# Etch stop in a deep via: what an ion energy spread does to the critical aspect ratio

An inhibitor that deposits at the same rate at every depth ends the etching of a hole at the aspect ratio

$$A_0=\frac12\sqrt{\frac{eV/kT_i}{L}},\qquad L=\ln\frac{1}{1-q},\qquad 0<q<1. \tag{1}$$

Here $A$ is depth divided by diameter, $eV$ is the ion energy normal to the wafer, and $T_i$ is the temperature of the ions' transverse motion. The number $q$ is the inhibitor deposition rate divided by the rate at which ions remove inhibitor on an open surface.

Equation (1) assumes that **every ion has the same normal energy**. This text locates that assumption, replaces it by a narrow energy distribution, and evaluates the change for a SiC via in an SF₆/O₂ plasma at 500 V.

## Where the assumption enters

The premises are:

- The hole is round and straight, with radius $a$ and depth $h$, so $a/h=A^{-1}/2$.
- Ions are singly charged and fly in straight lines inside the hole. Walls absorb every ion that hits them.
- At the mouth, the two transverse velocity components are Maxwellian with temperature $T_i$ and independent of the normal velocity $v_z$.

An ion of mass $M$ that lands at the centre of the bottom crossed the mouth at a distance $h v_\perp/v_z$ from the axis. It came through the opening if $v_\perp<v_z\,a/h$. The fraction of the open-surface flux that arrives is therefore

$$P(E)=\int_0^{v_z a/h}\frac{M v_\perp}{kT_i}\,e^{-Mv_\perp^2/(2kT_i)}\,dv_\perp
=1-\exp\!\left(-\frac{E}{4A^2kT_i}\right), \tag{2}$$

with $E=Mv_z^2/2$. Fast ions have a narrower angular spread, so $P$ rises with $E$.

The assumption enters in the next step. If all ions have $E=eV$, they all remove the same amount of inhibitor per impact, and the removal rate at the bottom is $P(eV)$ times its open-surface value. Removal balances deposition when $P(eV)=q$, which gives equation (1). In a deeper hole $P$ is smaller, deposition exceeds removal, and inhibitor accumulates.

## The balance with an energy spread

Let $\varepsilon=E/(eV)$ be the scaled normal energy, and let $\langle\cdot\rangle$ denote an average over the ions arriving at the wafer. Define $V$ through the mean energy, so that $\langle\varepsilon\rangle=1$, and call the variance $s^2$.

Ions of different energy also remove different amounts of inhibitor. Let the removal per impact be a smooth function $Y(\varepsilon)$ of the normal energy. Keep $q$ as the ratio of deposition to the actual open-surface removal, which is now proportional to $\langle Y\rangle$. With

$$x=\frac{eV}{4A^2kT_i},$$

the balance $\langle Y(1-e^{-x\varepsilon})\rangle=q\langle Y\rangle$ becomes

$$\frac{\langle Y(\varepsilon)\,e^{-x\varepsilon}\rangle}{\langle Y(\varepsilon)\rangle}=1-q=e^{-L}. \tag{3}$$

For positive energies and positive $Y$, the left side falls steadily from 1 at $x=0$ towards 0 at large $x$. Equation (3) therefore has one solution, and hence one critical aspect ratio.

## The first correction

For a narrow distribution, expand each average about $\varepsilon=1$. The linear term vanishes because $\langle\varepsilon-1\rangle=0$, which leaves

$$\langle g(\varepsilon)\rangle\approx g(1)+\tfrac12 s^2 g''(1).$$

Let $\beta=Y'(1)/Y(1)$ be the logarithmic slope of the removal per impact at the mean energy. For the numerator of (3), $g=Ye^{-x\varepsilon}$ and

$$\frac{g''(1)}{g(1)}=\frac{Y''(1)}{Y(1)}-2\beta x+x^2 .$$

The denominator contributes the same $Y''(1)/Y(1)$, which cancels to order $s^2$. The logarithm of (3) is then

$$-x+s^2\left(\frac{x^2}{2}-\beta x\right)=-L .$$

Replacing $x$ by $L$ inside the small term gives

$$x=L\left[1+s^2\left(\frac L2-\beta\right)\right].$$

Since $A=\tfrac12\sqrt{(eV/kT_i)/x}$, the corrected critical aspect ratio is

$$\boxed{A\approx A_0\left[1+\frac{s^2}{4}\,(2\beta-L)\right]} \tag{4}$$

Two effects compete:

- **Weighting by removal, the term $2\beta$.** If $\beta>0$, energetic ions do more of the removal. They are also the better-directed ones, so the hole can go deeper.
- **Curvature of the transmission, the term $-L$.** $P(E)$ is concave. The slow ions lose more transmission than the fast ions gain, so the stop comes earlier.

They cancel to this order at $L=2\beta$, that is, at $q=1-e^{-2\beta}$. Below this value of $q$ the spread deepens the hole, and above it the spread makes the hole shallower.

## Size in the SiC via

Take the 500 V as the mean ion energy divided by $e$, and a via diameter of 3 µm. The remaining inputs are assumed model parameters:

| Assumed parameter | Value |
|---|---|
| Transverse ion temperature $kT_i$ | 0.5 eV |
| Inhibitor ratio $q$ | 0.2 |
| Relative energy amplitude $\delta$ | 0.4 |
| Exponent $\beta$ in $Y\propto\varepsilon^{\beta}$ | 0.5 |

The energy model is that of a slowly oscillating sheath voltage,

$$\varepsilon=1+\delta\cos\varphi,$$

with the phase $\varphi$ spread evenly over the arriving ions. Since $\langle\cos^2\varphi\rangle=1/2$, the variance is $s^2=\delta^2/2$, and (4) becomes

$$A\approx A_0\left[1+\frac{\delta^2}{8}(2\beta-L)\right]. \tag{5}$$

The steps are:

- Equation (1) gives $A_0=$ 33.47, a depth of 100.4 µm.
- Equation (5) changes this by 1.55 %, to $A=$ 33.99.
- The stop moves deeper by 1.56 µm.

A numerical solution of the full balance (3) gives $A=$ 34.01, a change of 1.62 %. The first correction thus reproduces the full change to within a tenth of its size.

Changing the assumed $q$ while keeping the other inputs shows the reversal of sign:

| $q$ | $A_0$ | Change from (5), % | Change from (3), % |
|---|---|---|---|
| 0.2 | 33.5 | 1.55 | 1.62 |
| 0.5 | 19.0 | 0.61 | 0.71 |
| 0.8 | 12.5 | -1.22 | -1.19 |
| 0.95 | 9.1 | -3.99 | -4.18 |

For the assumed exponent, the first correction vanishes at $q=$ 0.632, between the second and third rows.

Both curves fall through zero as $q$ rises and stay close together over the whole range. They show the change in critical aspect ratio relative to $A_0$, from (5) and from (3), with $\delta=$ 0.4 and $\beta=$ 0.5 held fixed.

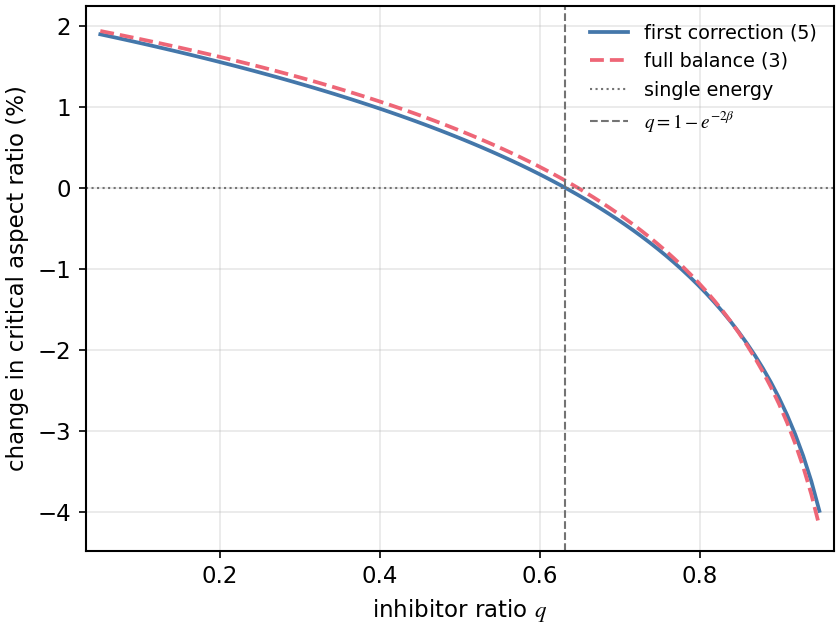

## Reading the correction as a temperature error

Equation (1) depends on $T_i$ through $A_0\propto T_i^{-1/2}$. To first order, the energy spread therefore acts like a single-energy beam with the transverse temperature

$$T_i'=T_i\left[1+s^2\left(\frac L2-\beta\right)\right].$$

For the via above, this is a change of −3.11 % in $T_i$. A fit of equation (1) to a measured stop depth would absorb the energy spread into the fitted temperature by this amount, given the other premises. If $s^2$ and $\beta$ are known independently, dividing the fitted temperature by the bracket corrects it for the energy spread to this order.